# Friedel sum rule, density oscillations and the resistivity of a vacancy

## Premises

I work in SI units with independent electrons of mass $m$ and charge $-e$ at zero temperature. Both spin directions are filled up to $E_F=\hbar^2k_F^2/2m$, so the unperturbed density is $n=k_F^3/3\pi^2$.

A static defect acts through a real, bounded, spherical and spin-independent potential energy $V(r)$. This potential includes the screening, vanishes for $r>a$, and has no bound state or resonance at zero energy. Outside it I write the radial function as

$$R_l=\cos\delta_l\,j_l(kr)-\sin\delta_l\,y_l(kr)\;\to\;\frac{\sin(kr-l\pi/2+\delta_l)}{kr},\tag{1}$$

where $j_l$ and $y_l$ are the spherical Bessel functions, with $y_0(s)=-\cos s/s$. I choose the phase shifts $\delta_l(k)$ continuous in $k$ and vanishing as $k\to\infty$.

For such a potential I use three known results:

- Levinson's theorem gives $\delta_l(0)=\pi N_l$, where $N_l$ counts the bound levels of angular momentum $l$.
- The threshold law gives $\sin\delta_l=O(k^{2l+1})$ as $k\to0$.
- The function $e^{2i\delta_l}$ continues smoothly through $k=0$ and turns into its complex conjugate under $k\to-k$.

I take large-distance limits one partial wave at a time.

## Problem 1. The displaced density

*Express the change $\Delta n(r)$ of the electron density through the radial functions, and find the form of each term outside the potential.*

**Solution.** The scattering state that belongs to an incident plane wave of unit amplitude is

$$\psi_{\mathbf k}=\sum_l(2l+1)\,i^l e^{i\delta_l}R_l(r)\,P_l(\cos\theta),$$

with $\theta$ the angle between $\mathbf k$ and $\mathbf r$. The Legendre polynomials are orthogonal, so the average of $|\psi_{\mathbf k}|^2$ over the directions of $\mathbf k$ is $\sum_l(2l+1)R_l^2$. I sum over occupied states with the measure $2\,d^3k/(2\pi)^3$, which becomes $k^2dk/\pi^2$, and subtract the free gas. With $u_l=krR_l$ and $u_{l0}=kr\,j_l(kr)$,

$$\Delta n(r)=\frac{1}{\pi^2r^2}\sum_l(2l+1)\int_0^{k_F}\left(u_l^2-u_{l0}^2\right)dk+n_b(r).\tag{2}$$

Here $n_b$ is the density of the bound states. It decays exponentially and holds $2\sum_l(2l+1)N_l$ electrons.

For $r>a$ I introduce $h_l=j_l+iy_l$. Equation (1) then reads $R_l=\mathrm{Re}\,(e^{i\delta_l}h_l)$, and $|h_l|^2$ drops out of the difference of squares:

$$R_l^2-j_l^2=\tfrac12\,\mathrm{Re}\left[(e^{2i\delta_l}-1)\,h_l^2\right].$$

The Hankel function has the form $s\,h_l(s)=(-i)^{l+1}e^{is}p_l(1/s)$, where $p_l$ is a polynomial of degree $l$ with $p_l(0)=1$. Hence

$$u_l^2-u_{l0}^2=\frac{(-1)^{l+1}}{2}\,\mathrm{Re}\left[G_l\,e^{2ikr}\right],\qquad G_l=(e^{2i\delta_l}-1)\,p_l^2\!\left(\frac1{kr}\right).\tag{3}$$

The factor $p_l^2$ grows as $k^{-2l}$ for small $k$. The threshold law more than compensates for this, so $G_l$ is smooth at $k=0$.

## Problem 2. The sum rule

*A defect changes the ionic charge by $e\,\Delta Z$. Find the condition on the phase shifts under which the electrons screen it completely.*

**Solution.** By (2), the number of extra continuum electrons in a sphere of radius $L$ is

$$\Delta N_c(L)=\frac4\pi\sum_l(2l+1)\int_0^{k_F}dk\int_0^L\left(u_l^2-u_{l0}^2\right)dr.$$

To do the inner integral I use the radial equation

$$-u_l''+\left[\frac{2mV}{\hbar^2}+\frac{l(l+1)}{r^2}\right]u_l=k^2u_l,$$

with a prime for $\partial/\partial r$ and a dot for $\partial/\partial k$. Differentiating it with respect to $k$ and combining the two equations gives $(u_l'\dot u_l-u_l\dot u_l')'=2k\,u_l^2$. The bracket vanishes at the origin.

At $r=L$ I insert $u_l=\sin\chi$ with $\chi=kL-l\pi/2+\delta_l$. The bracket becomes $k(L+\dot\delta_l)-\tfrac12\sin2\chi$. Subtracting the same expression for the free wave, I get for large $L$

$$\int_0^L\left(u_l^2-u_{l0}^2\right)dr\simeq\frac{\dot\delta_l}{2}-\frac{(-1)^l}{2k}\sin\delta_l\,\cos(2kL+\delta_l).$$

Keeping the full polynomial $p_l$ adds terms that contain $(e^{2i\delta_l}-1)\,e^{2ikL}/k$ times at most $2l$ powers of $1/kL$. By the threshold law, all the oscillating terms have coefficients that are integrable at $k=0$. The Riemann–Lebesgue lemma therefore removes them from the $k$ integral as $L\to\infty$, and

$$\Delta N_c(\infty)=\frac2\pi\sum_l(2l+1)\left[\delta_l(k_F)-\delta_l(0)\right].$$

By Levinson's theorem the terms in $\delta_l(0)$ equal $-2\sum_l(2l+1)N_l$, which cancels the bound electrons when I add them. Complete screening means that the total number of extra electrons equals $\Delta Z$. This gives the **Friedel sum rule**

$$\boxed{\Delta Z=\frac2\pi\sum_l(2l+1)\,\delta_l(k_F)}\tag{4}$$

Each partial wave, with its $2(2l+1)$ spin and orientation states, contributes $\delta_l(k_F)/\pi$ electrons per state.

## Problem 3. The density far from the defect

*Find the leading term of $\Delta n(r)$ as $r\to\infty$.*

**Solution.** The bound states decay exponentially and do not enter a power-law tail. In (3), the substitution $k\to-k$ conjugates both $e^{2i\delta_l}$ and $p_l$. I can therefore extend the integral over a symmetric interval:

$$\int_0^{k_F}\mathrm{Re}\left[G_le^{2ikr}\right]dk=\frac12\int_{-k_F}^{k_F}G_l\,e^{2ikr}\,dk.$$

Since $G_l$ is smooth throughout the interval, integration by parts produces boundary terms at $\pm k_F$ and none at $k=0$. The result is

$$\mathrm{Re}\left[\frac{G_l(k_F)\,e^{2ik_Fr}}{2ir}\right]+O(r^{-2}).$$

To this order $p_l=1$, so $G_l=2i\,e^{i\delta_l}\sin\delta_l$, and the leading term is $\sin\delta_l\cos(2k_Fr+\delta_l)/r$. From here on $\delta_l$ stands for $\delta_l(k_F)$. Collecting the prefactors of (2) and (3), I find the **Friedel oscillations**

$$\boxed{\Delta n(r)=-\frac{1}{2\pi^2r^3}\sum_l(2l+1)(-1)^l\sin\delta_l\,\cos(2k_Fr+\delta_l)+O(r^{-4})}\tag{5}$$

They come from the sharp upper limit of the $k$ integral, and their period is $\pi/k_F$.

All terms have the same period, so I combine them into one cosine. The scattering amplitude at the Fermi energy is

$$f(\theta)=\frac1{k_F}\sum_l(2l+1)\,e^{i\delta_l}\sin\delta_l\,P_l(\cos\theta).$$

Because $P_l(-1)=(-1)^l$, the sum in (5) is set by the backscattering amplitude. With $A\ge0$ and $\varphi$ defined by

$$Ae^{i\varphi}=k_Ff(\pi)=\sum_l(2l+1)(-1)^le^{i\delta_l}\sin\delta_l,$$

and with $n=k_F^3/3\pi^2$, the leading term becomes

$$\frac{\Delta n}{n}\simeq-\frac{3}{2}\,\frac{A\cos(2k_Fr+\varphi)}{(k_Fr)^3}.\tag{6}$$

## Problem 4. The transport cross section

*Evaluate $\sigma_{tr}=\int|f|^2(1-\cos\theta)\,d\Omega$ in terms of the phase shifts.*

**Solution.** With $\mu=\cos\theta$ I need the integrals

$$\int_{-1}^1P_l^2\,d\mu=\frac2{2l+1},\qquad\int_{-1}^1\mu\,P_lP_{l+1}\,d\mu=\frac{2(l+1)}{(2l+1)(2l+3)}.$$

The integral of $\mu P_lP_{l'}$ vanishes unless $l'=l\pm1$. The two parts of $\sigma_{tr}$ are then

$$\int|f|^2d\Omega=\frac{4\pi}{k_F^2}\sum_l(2l+1)\sin^2\delta_l,$$

$$\int|f|^2\cos\theta\,d\Omega=\frac{4\pi}{k_F^2}\sum_l2(l+1)\sin\delta_l\sin\delta_{l+1}\cos(\delta_l-\delta_{l+1}).$$

In the first sum I split $2l+1=(l+1)+l$ and shift the index of the second piece. The sum turns into $\sum_l(l+1)(\sin^2\delta_l+\sin^2\delta_{l+1})$. Now the identity

$$\sin^2\alpha+\sin^2\beta-2\sin\alpha\sin\beta\cos(\alpha-\beta)=\sin^2(\alpha-\beta)$$

applies term by term, and

$$\sigma_{tr}=\frac{4\pi}{k_F^2}\,S,\qquad S=\sum_l(l+1)\sin^2(\delta_l-\delta_{l+1}).\tag{7}$$

## Problem 5. The residual resistivity

*Find the resistivity caused by identical defects of number density $n_i$.*

**Solution.** I add these premises. The defects sit at random positions and scatter independently, they leave $n$ and $k_F$ unchanged, and no other scattering acts. The electrons obey the Boltzmann equation, linearised in a weak uniform field $\boldsymbol{\mathcal E}$, with a mean free path $\ell$ such that $k_F\ell\gg1$.

I write the occupation as $g_0(E)+g_1(\mathbf k)$, where $g_0$ is the Fermi step. With $\mathbf v=\hbar\mathbf k/m$, the steady state satisfies

$$-e\,\boldsymbol{\mathcal E}\cdot\mathbf v\,\frac{\partial g_0}{\partial E}=n_iv\int|f(\theta)|^2\left[g_1(\mathbf k')-g_1(\mathbf k)\right]d\Omega'.$$

I try $g_1\propto\boldsymbol{\mathcal E}\cdot\mathbf k$. Averaging $\mathbf k'$ over its azimuth about $\mathbf k$ leaves $\mathbf k\cos\theta$. The right side thus equals $-g_1/\tau$, with $1/\tau=n_iv_F\sigma_{tr}$ on the Fermi surface, and

$$g_1=e\tau\,\boldsymbol{\mathcal E}\cdot\mathbf v\,\frac{\partial g_0}{\partial E}.$$

The density of states at $E_F$, both spins included, is $3n/2E_F$. The current density is therefore

$$\mathbf J=-2e\int\frac{d^3k}{(2\pi)^3}\,\mathbf v\,g_1=e^2\tau\,\frac{v_F^2}{3}\,\frac{3n}{2E_F}\,\boldsymbol{\mathcal E}=\frac{ne^2\tau}{m}\,\boldsymbol{\mathcal E}.$$

So $\Delta\rho=m/ne^2\tau=\hbar k_Fn_i\sigma_{tr}/ne^2$, and (7) gives the **residual resistivity**

$$\boxed{\Delta\rho=\frac{4\pi\hbar\,n_i}{ne^2k_F}\sum_l(l+1)\sin^2(\delta_l-\delta_{l+1})}\tag{8}$$

## Problem 6. Phase shifts of a model vacancy

*Consider a model metal with an assumed valence of 1, that is, one conduction electron per atom. Represent a vacancy by a square barrier whose volume is that of one atom, and fix its height $V_0$ by the sum rule.*

**Solution.** Removing one singly charged ion means $\Delta Z=-1$. The assumed radius follows from $4\pi a^3n/3=1$, so

$$x=k_Fa=(9\pi/4)^{1/3},$$

which is 1.919 at any density.

I put $\eta=V_0/E_F$ and look for a solution with $0<\eta<1$. Inside the barrier $R_l\propto j_l(zr/a)$ with $z=x\sqrt{1-\eta}$. I match the logarithmic derivative to (1) at $r=a$, using the relation $j_l'(s)=(l/s)j_l(s)-j_{l+1}(s)$ and the same relation for $y_l$:

$$\tan\delta_l=\frac{x\,j_{l+1}(x)\,j_l(z)-z\,j_l(x)\,j_{l+1}(z)}{x\,y_{l+1}(x)\,j_l(z)-z\,y_l(x)\,j_{l+1}(z)}.\tag{9}$$

The sum rule needs the branch of $\delta_l$. For $0<z\le x<\pi$ the function $j_l(z)$ is positive, and I divide the denominator by it. The quotient is linear in $z\,j_{l+1}(z)/j_l(z)$, which increases monotonically with $z$. It is negative at both ends, being $x\,y_{l+1}(x)$ at $z\to0$ and $-1/[x\,j_l(x)]$ at $z=x$. The denominator thus stays nonzero as I raise the barrier from zero, and $\delta_l$ is the principal value of the arctangent.

For a check on (9) I use the first Born approximation,

$$\delta_l=-\eta\int_0^xj_l^2(s)\,s^2\,ds.$$

With $\sum_l(2l+1)j_l^2=1$, the right side of (4) becomes $-2\eta x^3/3\pi=-3\eta/2$. The sum of the phase shifts (9) has this same slope as $\eta\to0$. First order would thus put the barrier at $\eta=2/3$.

I now solve (4) with the full expression (9), keeping $l\le6$. The root is larger, $\eta=$ 0.890. At this height the waves $l=7$ to $10$ would add −6.4 × 10⁻⁹ to $\Delta Z$. The first four waves give:

| $l$ | $\delta_l$ (rad) | Term of $\Delta Z$ in (4) | Term of $S$ in (7) |
|---|---|---|---|
| 0 | −0.770 | −0.490 | 0.280 |
| 1 | −0.213 | −0.406 | 0.0663 |
| 2 | −0.0295 | −0.0939 | 0.00226 |
| 3 | −0.00204 | −0.00910 | 1.54 × 10⁻⁵ |

All the retained waves together give $S=$ 0.349, $A=$ 0.356 and $\varphi=$ 1.61 rad. Equations (4) and (9) contain no parameter besides $x$ and $\eta$, so these numbers hold for this vacancy model at any density.

The full Friedel sum starts along the Born line $-3\eta/2$ but falls more slowly as the barrier rises, so it reaches $\Delta Z=-1$ at $\eta=$ 0.890 instead of $2/3$. I plot the right side of (4) against $\eta$ at fixed $x=$ 1.919, using the phase shifts (9) for $l\le6$, together with its first three terms. The $s$ and $p$ waves account for most of the displaced charge at every height shown.

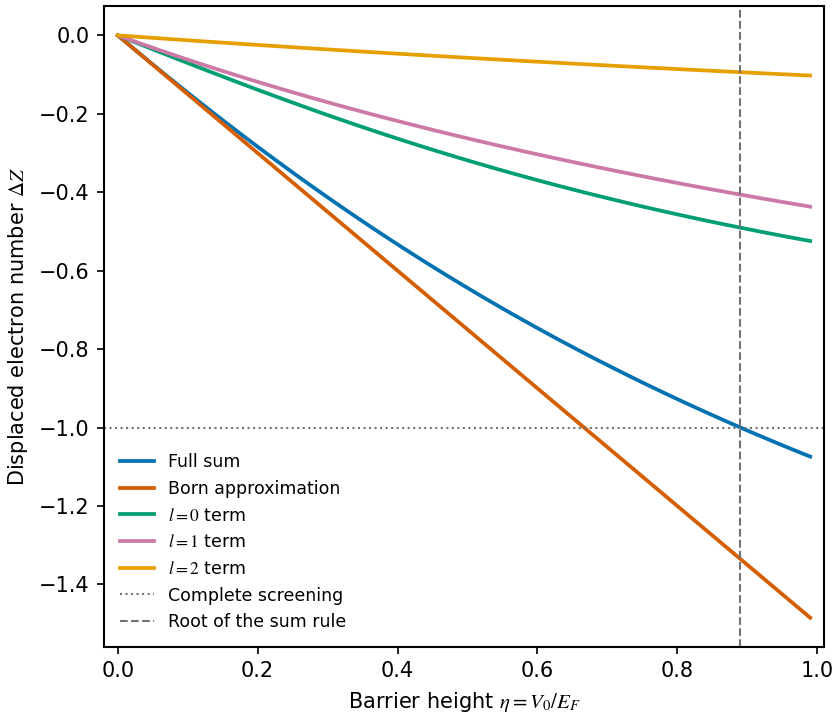

## Problem 7. A vacancy in model sodium and in a model metal line

*Apply Problem 6 to a free-electron model of sodium with an assumed density of 2.5 × 10²² cm⁻³, and to a model wiring metal with an assumed density of 8.0 × 10²² cm⁻³. In both, assume the free-electron mass and one conduction electron per atom. Find the barrier, the density tail and the resistivity for a vacancy fraction $c$ of 0.1 %.*

**Solution.** With one electron per atom $n_i/n=c$, and (8) reduces to

$$\Delta\rho=\frac{4\pi\hbar}{e^2k_F}\,c\,S.$$

I take $k_F=(3\pi^2n)^{1/3}$, $a=x/k_F$, $V_0=\eta E_F$ and $\ell=1/n_i\sigma_{tr}$. The following values rest on the assumed parameters and belong to the two models.

| Quantity | Sodium model | Wiring-metal model |
|---|---|---|
| $k_F$ (nm⁻¹) | 9.05 | 13.3 |
| $E_F$ (eV) | 3.12 | 6.77 |
| Barrier radius $a$ (nm) | 0.212 | 0.144 |
| Barrier height $V_0$ (eV) | 2.78 | 6.03 |
| Period $\pi/k_F$ (nm) | 0.347 | 0.236 |
| $\sigma_{tr}$ (nm²) | 0.0535 | 0.0247 |
| $\ell$ (nm) | 747 | 507 |
| $\Delta\rho$ (Ω cm) | 1.99 × 10⁻⁷ | 1.35 × 10⁻⁷ |

In both models $k_F\ell=3\pi/4cS$, which equals 6800, so the premise $k_F\ell\gg1$ of Problem 5 is met. At fixed $c$ the resistivity scales as $n^{-1/3}$, and the denser metal has the smaller value.

The density tail is (6) with the coefficient $(3/2)A=$ 0.534. At $r=5a$ the envelope of this leading term is 6.0 × 10⁻⁴ of the mean density.

Finally I ask whether the sum rule by itself fixes the resistivity. The choice $\delta_0=-\pi/2$, with all other phase shifts zero, also satisfies (4) for $\Delta Z=-1$. It gives $S=1$, and hence a resistivity larger than the barrier's by a factor of 2.87. The resistivity therefore depends on how the missing electron is shared among the partial waves. The barrier puts a fraction 0.490 of it in the $s$ wave and 0.406 in the $p$ wave, and in the sodium model it yields 1.99 × 10⁻⁶ Ω cm per atomic percent of vacancies.